Dear colleague,

The voltage of your cobalt cell fixes the oxygen pressure at which Co and CoO coexist, and with it the standard Gibbs energy of oxidation. The cell is

$$\text{lead}\;|\;\text{Co},\,\text{CoO}\;|\;\text{oxide-ion electrolyte}\;|\;\text{O}_2(p_{\rm ref})\;|\;\text{lead}.$$

I write $p_{\rm eq}$ for the coexistence pressure, $p^\circ$ for the standard pressure, and $E$ for the potential of the reference terminal minus that of the couple terminal. The result to be derived is

$$RT\ln\frac{p_{\rm eq}}{p^\circ}=RT\ln\frac{p_{\rm ref}}{p^\circ}-4FE=\Delta_{\rm r}G^\circ ,$$

where $\Delta_{\rm r}G^\circ$ belongs to $2\,\text{Co}+\text{O}_2\to2\,\text{CoO}$, that is, to one mole of O₂. The second equality requires pure condensed phases.

## Premises and conventions

1. The electrolyte and both electrodes have one temperature $T$. The total pressure is $p^\circ$ in both compartments. An inert gas makes up the total where oxygen does not.
2. Oxygen is an ideal gas, pure or in an ideal mixture, and $p$ denotes its partial pressure.
3. The electrolyte is a flat slab from $x=0$ at the couple to $x=L$ at the reference. Oxide ions are its one mobile charged species.
4. No current flows through the external circuit.
5. Each electrode reaction is at equilibrium where electrode and electrolyte meet. Both Co and CoO are present there, in equilibrium with each other.
6. The two leads are of the same homogeneous metal. Their hot ends are at $T$ and their terminals share a second temperature.

All chemical potentials are molar. A species of charge number $z$ at electrostatic potential $\phi$ has the electrochemical potential $\tilde\mu=\mu+zF\phi$. For electrons this is $\tilde\mu_{\rm e}=\mu_{\rm e}-F\phi$, and for oxide ions $\tilde\mu_{\rm O}=\mu_{\rm O}-2F\phi$.

## What the voltmeter reads

The voltmeter compares the electrochemical potentials of electrons at its terminals. With $V=-\tilde\mu_{\rm e}/F$ it indicates $E=V_{\rm ref}-V_{\rm couple}$.

Along a lead without current, the Seebeck relation gives $dV=-S\,dT$, where $S$ is the Seebeck coefficient of the lead. The change of $V$ from hot end to terminal is therefore an integral over temperature. By premise 6 it has the same value in both leads, so it cancels from the difference. Let superscripts r and c denote the hot ends at the reference and at the couple. Then

$$FE=\tilde\mu_{\rm e}^{\rm c}-\tilde\mu_{\rm e}^{\rm r}. \tag{1}$$

Cobalt and its lead touch at temperature $T$ and exchange electrons. Their electrons therefore have the same $\tilde\mu_{\rm e}$, and the contact potential between the two metals needs no separate correction.

## Why the oxide ions link the two electrodes

In an isothermal slab the molar flux of oxide ions obeys the linear law

$$J_{\rm O}=-\frac{\sigma_{\rm i}}{4F^2}\,\frac{d\tilde\mu_{\rm O}}{dx},$$

with ionic conductivity $\sigma_{\rm i}>0$. The corresponding current density is

$$i_{\rm O}=-2FJ_{\rm O}=\frac{\sigma_{\rm i}}{2F}\,\frac{d\tilde\mu_{\rm O}}{dx}.$$

In the steady state the total current density is the same at every $x$, and at open circuit it is zero. Since oxide ions carry all of it, $i_{\rm O}=0$. It follows that $d\tilde\mu_{\rm O}/dx=0$, and so

$$\tilde\mu_{\rm O}(0)=\tilde\mu_{\rm O}(L). \tag{2}$$

The electrostatic potential and the ionic chemical potential may each vary inside the slab. Their combination $\tilde\mu_{\rm O}$ does not.

## The two electrode equilibria

At the reference, the reaction is

$$\text{O}_2(p_{\rm ref})+4\,\text{e}^-\rightleftharpoons2\,\text{O}^{2-}.$$

Its equilibrium condition is

$$\mu_{\text{O}_2}(p_{\rm ref})+4\tilde\mu_{\rm e}^{\rm r}=2\tilde\mu_{\rm O}(L). \tag{3}$$

At the couple, the reaction is

$$2\,\text{Co}+2\,\text{O}^{2-}\rightleftharpoons2\,\text{CoO}+4\,\text{e}^- ,$$

with the condition

$$2\mu_{\rm Co}+2\tilde\mu_{\rm O}(0)=2\mu_{\rm CoO}+4\tilde\mu_{\rm e}^{\rm c}. \tag{4}$$

Add (3) and (4). By (2) the oxide-ion terms cancel, which leaves

$$\mu_{\text{O}_2}(p_{\rm ref})-\left(2\mu_{\rm CoO}-2\mu_{\rm Co}\right)=4\left(\tilde\mu_{\rm e}^{\rm c}-\tilde\mu_{\rm e}^{\rm r}\right).$$

With (1) this becomes

$$4FE=\mu_{\text{O}_2}(p_{\rm ref})-\left(2\mu_{\rm CoO}-2\mu_{\rm Co}\right). \tag{5}$$

The factor 4 counts the electrons that turn one O₂ molecule into two oxide ions. The chemical potential of the ions, which no voltmeter gives separately, has dropped out.

## From voltage to oxygen pressure

At fixed temperature an ideal gas has $d\mu=(RT/p)\,dp$. Integration from $p^\circ$ to $p$ gives

$$\mu_{\text{O}_2}(p)=\mu_{\text{O}_2}^\circ+RT\ln\frac{p}{p^\circ}. \tag{6}$$

The coexistence pressure is defined by equilibrium of $2\,\text{Co}+\text{O}_2\rightleftharpoons2\,\text{CoO}$:

$$\mu_{\text{O}_2}(p_{\rm eq})=2\mu_{\rm CoO}-2\mu_{\rm Co}. \tag{7}$$

The right side of (6) rises monotonically from $-\infty$ to $+\infty$ as $p$ runs from zero to infinity. Equation (7) therefore has one solution within the ideal-gas premise. Insert (7) into (5) and use (6) twice:

$$4FE=RT\ln\frac{p_{\rm ref}}{p_{\rm eq}}.$$

Subtracting this from $RT\ln(p_{\rm ref}/p^\circ)$ yields

$$RT\ln\frac{p_{\rm eq}}{p^\circ}=RT\ln\frac{p_{\rm ref}}{p^\circ}-4FE. \tag{8}$$

The left side is the oxygen potential of the couple, measured from oxygen at $p^\circ$ and $T$. The sign can be checked on two cases. A reference at $p_{\rm eq}$ gives $E=0$. A reference richer in oxygen gives $E>0$, so the oxygen electrode is then the positive terminal.

## From oxygen pressure to Gibbs energy

Let Co and CoO be pure. At total pressure $p^\circ$ they are in their standard states, so $\mu_{\rm Co}=\mu_{\rm Co}^\circ$ and $\mu_{\rm CoO}=\mu_{\rm CoO}^\circ$. Equations (6) and (7) then give

$$\Delta_{\rm r}G^\circ=2\mu_{\rm CoO}^\circ-2\mu_{\rm Co}^\circ-\mu_{\text{O}_2}^\circ=RT\ln\frac{p_{\rm eq}}{p^\circ}. \tag{9}$$

Together, (8) and (9) are the result stated at the start. For one mole of CoO the standard Gibbs energy of formation is half of this value.

The cell reaction itself is $2\,\text{Co}+\text{O}_2(p_{\rm ref})\to2\,\text{CoO}$. By (5) its Gibbs energy is $-4FE$. This coincides with $\Delta_{\rm r}G^\circ$ when $p_{\rm ref}=p^\circ$. For another reference pressure, the term $RT\ln(p_{\rm ref}/p^\circ)$ brings the oxygen back to its standard state.

If the cobalt is dissolved in an alloy, write $\mu_{\rm Co}=\mu_{\rm Co}^\circ+RT\ln a_{\rm Co}$. Suppose that the oxide remains pure CoO and that premise 5 still holds. Equation (5) then gives, at the same $T$ and $p_{\rm ref}$,

$$E_{\rm alloy}-E_{\rm pure}=\frac{RT}{2F}\ln a_{\rm Co}. \tag{10}$$

An activity below one lowers the voltage and, by (8), raises the coexistence pressure. For such an electrode (8) still gives the oxygen potential, but this is no longer $\Delta_{\rm r}G^\circ$.

## Entropy and enthalpy from the temperature slope

Suppose you repeat the measurement over a range of temperatures at fixed $p_{\rm ref}$, with the same pure phases and all premises satisfied. At constant pressure $d\Delta_{\rm r}G^\circ/dT=-\Delta_{\rm r}S^\circ$. Differentiating $\Delta_{\rm r}G^\circ=RT\ln(p_{\rm ref}/p^\circ)-4FE$ gives

$$\Delta_{\rm r}S^\circ=4F\frac{dE}{dT}-R\ln\frac{p_{\rm ref}}{p^\circ}. \tag{11}$$

From $\Delta_{\rm r}H^\circ=\Delta_{\rm r}G^\circ+T\Delta_{\rm r}S^\circ$ the reference terms cancel:

$$\Delta_{\rm r}H^\circ=-4F\left(E-T\frac{dE}{dT}\right). \tag{12}$$

Both quantities again refer to one mole of O₂.

## What electronic leakage does to the answer

Now let electrons also move in the electrolyte, with conductivity $\sigma_{\rm e}$, and keep the other premises. I assume independent linear flux laws for the two carriers and local equilibrium of $\text{O}_2+4\,\text{e}^-\rightleftharpoons2\,\text{O}^{2-}$ at each $x$. The latter defines a local oxygen potential through

$$\mu_{\text{O}_2}(x)=2\tilde\mu_{\rm O}(x)-4\tilde\mu_{\rm e}(x).$$

The electronic current density is $(\sigma_{\rm e}/F)\,d\tilde\mu_{\rm e}/dx$. At open circuit the two currents cancel:

$$\frac{\sigma_{\rm i}}{2}\frac{d\tilde\mu_{\rm O}}{dx}+\sigma_{\rm e}\frac{d\tilde\mu_{\rm e}}{dx}=0.$$

Local equilibrium supplies

$$\frac{d\tilde\mu_{\rm O}}{dx}=\frac12\frac{d\mu_{\text{O}_2}}{dx}+2\frac{d\tilde\mu_{\rm e}}{dx}.$$

Substitution, with the ionic transport number $t_{\rm i}=\sigma_{\rm i}/(\sigma_{\rm i}+\sigma_{\rm e})$, gives

$$\frac{d\tilde\mu_{\rm e}}{dx}=-\frac{t_{\rm i}}{4}\frac{d\mu_{\text{O}_2}}{dx}.$$

I also assume that electrons are at equilibrium across each contact between electrode and electrolyte. With premise 5, the end values of $\tilde\mu_{\rm e}$ and $\mu_{\text{O}_2}$ are then those of the electrodes. Integrating from couple to reference and using (1), I find

$$4FE=\int_{\mu_{\text{O}_2}(p_{\rm eq})}^{\mu_{\text{O}_2}(p_{\rm ref})}t_{\rm i}\,d\mu_{\text{O}_2}. \tag{13}$$

For $t_{\rm i}=1$ this returns (8). For $t_{\rm i}<1$ and $p_{\rm ref}>p_{\rm eq}$ the voltage is smaller than in the purely ionic case. Equation (8) applied to that voltage then returns too high a coexistence pressure. If $t_{\rm i}$ is constant, (13) gives

$$\ln\frac{p_{\rm ref}}{p_{\rm eq}}=\frac{4FE}{t_{\rm i}RT}. \tag{14}$$

## Co/CoO against pure oxygen

Take $T=$ 1200 K and $p^\circ=$ 100000 Pa. The reference is pure oxygen at the total pressure of premise 1, so $p_{\rm ref}=p^\circ$ and the logarithm on the right of (8) vanishes. I assume a made-up reading of $E=$ 0.78 V. The numbers below therefore describe a model Co/CoO cell and are not measured properties of CoO.

The Gibbs energy follows from $\Delta_{\rm r}G^\circ=-4FE$:

$$\Delta_{\rm r}G^\circ=$$ −301 kJ per mole of O₂,

or −151 kJ per mole of CoO. The coexistence pressure follows from $p_{\rm eq}=p_{\rm ref}\exp(-4FE/RT)$ and is 7.88 × 10⁻⁹ Pa.

The coexistence pressure $p_{\rm eq}$ is plotted on a logarithmic scale against the cell voltage $E$, for the cell temperature of 1200 K and for a lower and a higher temperature, with the reference fixed at pure oxygen of pressure $p^\circ$. The three straight lines start together at $p_{\rm ref}$, where $E=0$, and fall more steeply the lower the temperature, so a given voltage stands for a lower coexistence pressure in a colder cell.

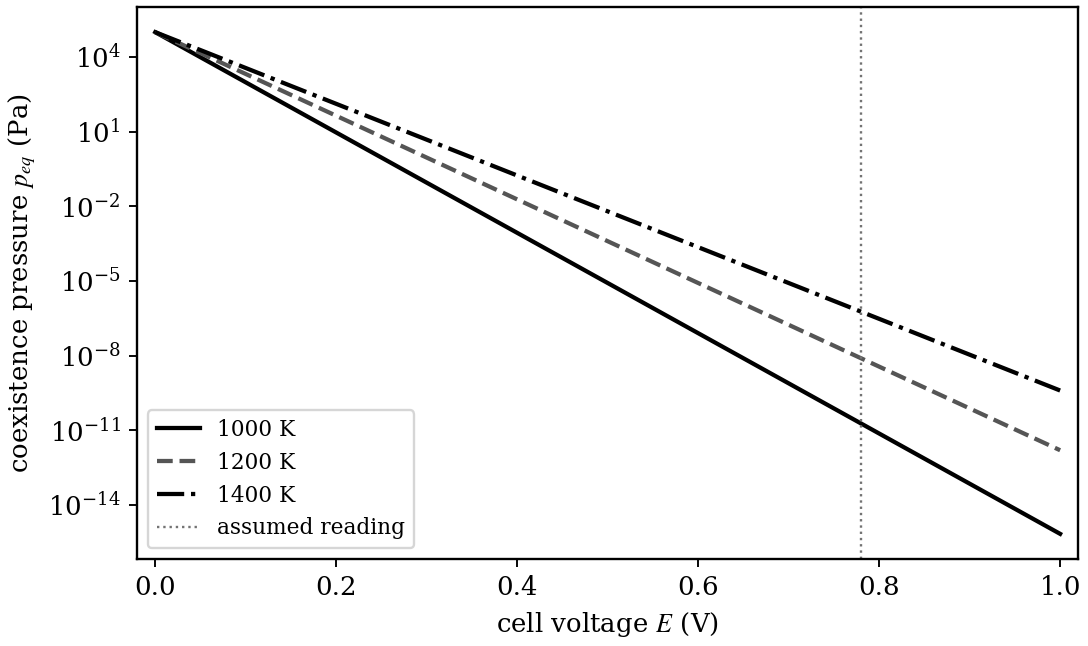

**Sensitivity.** Differentiating $\ln p_{\rm eq}=\ln p_{\rm ref}-4FE/(RT)$ gives

$$d\ln p_{\rm eq}=-\frac{4F}{RT}\,dE+\frac{4FE}{RT^2}\,dT .$$

To first order, a reading too high by 1 mV makes the computed pressure too low by 3.87 percent. A temperature entered too high by 1 K, with the reading unchanged, makes it too high by 2.51 percent.

**Diluted reference.** Replace the pure oxygen by an ideal mixture with oxygen mole fraction 0.21, at the same total pressure. The couple keeps its $p_{\rm eq}$, so (8) requires the voltage to change by $(RT/4F)\ln$ 0.21, which is −40.3 mV. The cell then reads 0.740 V and yields the same $\Delta_{\rm r}G^\circ$, provided that the reference term in (8) is kept.

**Leakage.** Suppose the same reading came from an electrolyte with an assumed constant $t_{\rm i}=$ 0.99. Equation (14) then gives a coexistence pressure of 5.81 × 10⁻⁹ Pa. The purely ionic evaluation would be too high by a factor of 1.36.

**Annealing a cobalt film.** For pure phases in a gas of oxygen pressure $p$, the reaction $2\,\text{Co}+\text{O}_2\to2\,\text{CoO}$ has

$$\Delta_{\rm r}G=\Delta_{\rm r}G^\circ-RT\ln\frac{p}{p^\circ}=RT\ln\frac{p_{\rm eq}}{p}.$$

Oxidation lowers the Gibbs energy when $p>p_{\rm eq}$, and reduction lowers it when $p<p_{\rm eq}$. Let the annealing gas be inert apart from an oxygen mole fraction of 10⁻⁶, at total pressure $p^\circ$ and at the cell temperature. With the purely ionic value of $p_{\rm eq}$, $\Delta_{\rm r}G$ is −163 kJ per mole of O₂. In this model the gas oxidises cobalt to CoO, and an inert gas would have to contain an oxygen mole fraction below 7.88 × 10⁻¹⁴ to reduce the oxide.